# Fluoride build-up in water reclaim: source and removal from feed readings

## Model and statements

An oxide-etch rinse draws a constant flow of feed water with fluoride mass concentration $c$. A volume fraction $r$ of the feed, $0\le r<1$, is reclaimed water. The rest is make-up of concentration $c_m$, and a flow equal to the make-up leaves the loop. The rinse adds $d>0$ to the concentration. Reclaim treatment lowers the concentration of the spent water by the fraction $R$, leaving $p=1-R$, with $0<p\le1$. The two streams mix fully and reach the rinse without further treatment. The parameters $c_m$, $d$ and $R$ are independent of time, $r$ and $c$.

**Steady state.** The feed settles at

$$c(r)=\frac{(1-r)c_m+r(1-R)d}{1-r(1-R)}=c_m+\frac{rA}{1-rp},\tag{1}$$

where $A=p(c_m+d)-c_m$. For $A>0$ it rises with $r$ and reaches a limit $c_L>c_m$ at

$$r_L=\frac{c_L-c_m}{A+p(c_L-c_m)},\tag{2}$$

provided $r_L<1$.

**Inversion.** Let $c_0,c_1,c_2$ be steady readings at $r_0=0<r_1<r_2$, and let $\Delta_i=c_i-c_0$. For $A\ne0$, they determine $c_m=c_0$ and

$$p=\frac{\Delta_2/r_2-\Delta_1/r_1}{c_2-c_1},\qquad A=\frac{\Delta_1}{r_1}-p\Delta_1,\qquad d=\frac{A+c_0}{p}-c_0.\tag{3}$$

**Errors.** Take the $r_j$ as error-free and work to first order in the reading errors $\delta c_j$. With $w_i=1/r_i-p$ for $i=1,2$, the parameter errors are $\delta p=-\delta R=\sum_j a_j\delta c_j$ and $\delta d=\sum_j b_j\delta c_j$, where

$$\mathbf a=\frac{(w_1-w_2,\;-w_1,\;w_2)}{c_2-c_1},\qquad \mathbf b=\frac{(1-1/r_1,\;w_1,\;0)-(c_1+d)\,\mathbf a}{p}.\tag{4}$$

For $r_L$ the error is $\sum_j g_j\delta c_j$, with

$$g_j=-\frac{(1-r_jp)^2}{A}\prod_{k\ne j}\frac{r_L-r_k}{r_j-r_k}.\tag{5}$$

Independent reading errors of common standard deviation $\sigma$ give $\sigma_R=\sigma|\mathbf a|$, $\sigma_d=\sigma|\mathbf b|$ and $\sigma_{r_L}=\sigma|\mathbf g|$.

## Inverse problem

The following readings are made for the exercise. Each has an independent error of standard deviation $\sigma$ = 0.1 µg/L, rounding included.

| $j$ | Reclaim fraction $r_j$ | Feed fluoride $c_j$ (µg/L) |
|---|---|---|
| 0 | 0 | 1.1 |
| 1 | 0.40 | 18.1 |
| 2 | 0.80 | 38.4 |

Sought are $c_m$, $R$, $d$ and the largest reclaim fraction that keeps the feed within $c_L$ = 30 µg/L.

**Solution.** Equation (3) gives $p$ = 0.203 and $A$ = 39.0 µg/L. The sensitivities (4) and (5) are:

| $j$ | $a_j$ (L/µg) | $b_j$ | $g_j$ (L/µg) |
|---|---|---|---|
| 0 | 0.0616 | −72.4 | 0.00305 |
| 1 | −0.113 | 131 | −0.0136 |
| 2 | 0.0516 | −54.4 | −0.00879 |

The model's values, each with one standard deviation, follow:

- $c_m$ = 1.1 ± 0.1 µg/L
- $R$ = 0.797 ± 0.014
- $d$ = 196 ± 16 µg/L
- $r_L$ = 0.6434 ± 0.0016

The errors of $R$ and $d$ have the correlation coefficient $-\mathbf a\cdot\mathbf b/(|\mathbf a||\mathbf b|)$ = 0.9995: a larger source combined with better removal fits nearly the same readings. The source enters (1) through the product $pd$, whose standard deviation is $\sigma|p\mathbf b+d\mathbf a|$. This is 1.3 % of its value, against 6.8 % for $p$ and 8.1 % for $d$, so the product is fixed more tightly than either factor.

The feed concentration $c$ from (1) is plotted against $r$ with $c_m$ = 1.1 µg/L held fixed: the fitted curve passes through the three readings and reaches $c_L$ = 30 µg/L at $r_L$ = 0.6434. Raising $d$ alone by one standard deviation lifts the curve above the readings at $r_1$ and $r_2$, and raising $R$ alone by one standard deviation drops it below them. Raising both together nearly restores the fitted curve.

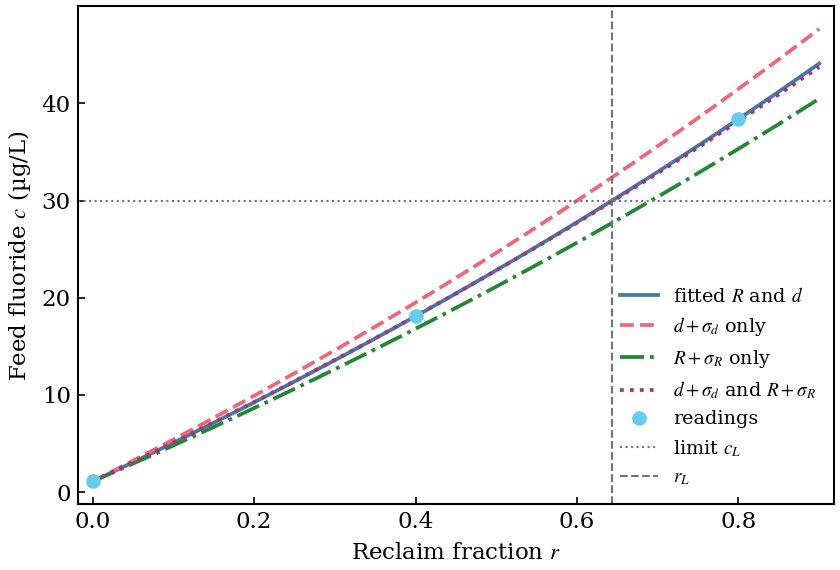

**A fourth reading.** Let the spent water at $r_2$ be read as $s$ = 238 µg/L with an independent error $\sigma_s$ = 2 µg/L, also made for the exercise. Since $s=c_2+d$ and $c_2=(1-r_2)c_0+r_2ps$, a second pair of estimates is

$$d'=s-c_2,\qquad p'=\frac{c_2-(1-r_2)c_0}{r_2s}.$$

Differentiating with respect to the readings and adding variances gives

$$\sigma_{d'}^2=\sigma_s^2+\sigma^2,\qquad \sigma_{p'}^2=\frac{1+(1-r_2)^2}{(r_2s)^2}\,\sigma^2+\left(\frac{p'\sigma_s}{s}\right)^2.$$

Thus $d'$ = 199.6 ± 2.0 µg/L and $R'=1-p'$ = 0.7995 ± 0.0018. Both uncertainties are more than five times smaller than before. The difference $d'-d$ = 3.1 µg/L lies within its standard deviation, $[\sigma_s^2+\sigma^2(b_0^2+b_1^2+(b_2+1)^2)]^{1/2}$ = 16 µg/L, so the fourth reading is consistent with the model.

## Proofs

**Steady state.** Follow the water in successive passes round the loop. Feed at $c^{(n)}$ leaves the rinse at $c^{(n)}+d$ and the treatment at $p(c^{(n)}+d)$. Mixing gives

$$c^{(n+1)}=(1-r)c_m+rp\,(c^{(n)}+d).\tag{6}$$

The fixed point is the first form of (1), and subtracting $c_m$ yields the second. Each pass multiplies a deviation from the fixed point by $rp<1$, so the sequence converges to it. The slope $\partial c/\partial r=A/(1-rp)^2$ has the sign of $A$.

**Inversion.** With $\Delta=c-c_m$, equation (1) for $r>0$ reads

$$\Delta/r=A+p\Delta.\tag{7}$$

Setting $\Delta=c_L-c_m$ gives (2). For $A\ne0$ the function $c(r)$ is strictly monotonic, so $c_1\ne c_2$. Subtracting (7) at $r_1$ from (7) at $r_2$ gives $p$. Equation (7) at $r_1$ then gives $A$, and the definition of $A$ gives $d$. This proves (3).

**Errors.** Varying (7) at the two readings gives

$$w_i(\delta c_i-\delta c_0)=\delta A+\Delta_i\,\delta p.$$

Subtraction eliminates $\delta A$ and leaves $\mathbf a$. At $r_1$ the fixed point of (6) obeys $p(c_1+d)=c_1/r_1+(1-1/r_1)c_0$, whose variation is

$$p\,\delta d=(1-1/r_1)\,\delta c_0+w_1\,\delta c_1-(c_1+d)\,\delta p.$$

Inserting $\delta p$ yields $\mathbf b$.

Varying (1) at fixed $r$ gives $\delta c=Q(r)/(1-rp)^2$, where

$$Q(r)=(1-rp)^2\,\delta c_m+r(1-rp)\,\delta A+r^2A\,\delta p.$$

The fitted curve passes through the three readings, so this polynomial of degree at most two takes the values $Q(r_j)=(1-r_jp)^2\delta c_j$. Holding $c(r_L)=c_L$ requires $\delta r_L=-\delta c/(\partial c/\partial r)=-Q(r_L)/A$. Lagrange interpolation of $Q$ through its three values gives (5).

Finally, independence means $\langle\delta c_j\delta c_k\rangle=\sigma^2$ for $j=k$ and zero otherwise. Two linear combinations with coefficient vectors $\mathbf u$ and $\mathbf v$ therefore have covariance $\sigma^2\,\mathbf u\cdot\mathbf v$, which gives the stated standard deviations and the correlation coefficient.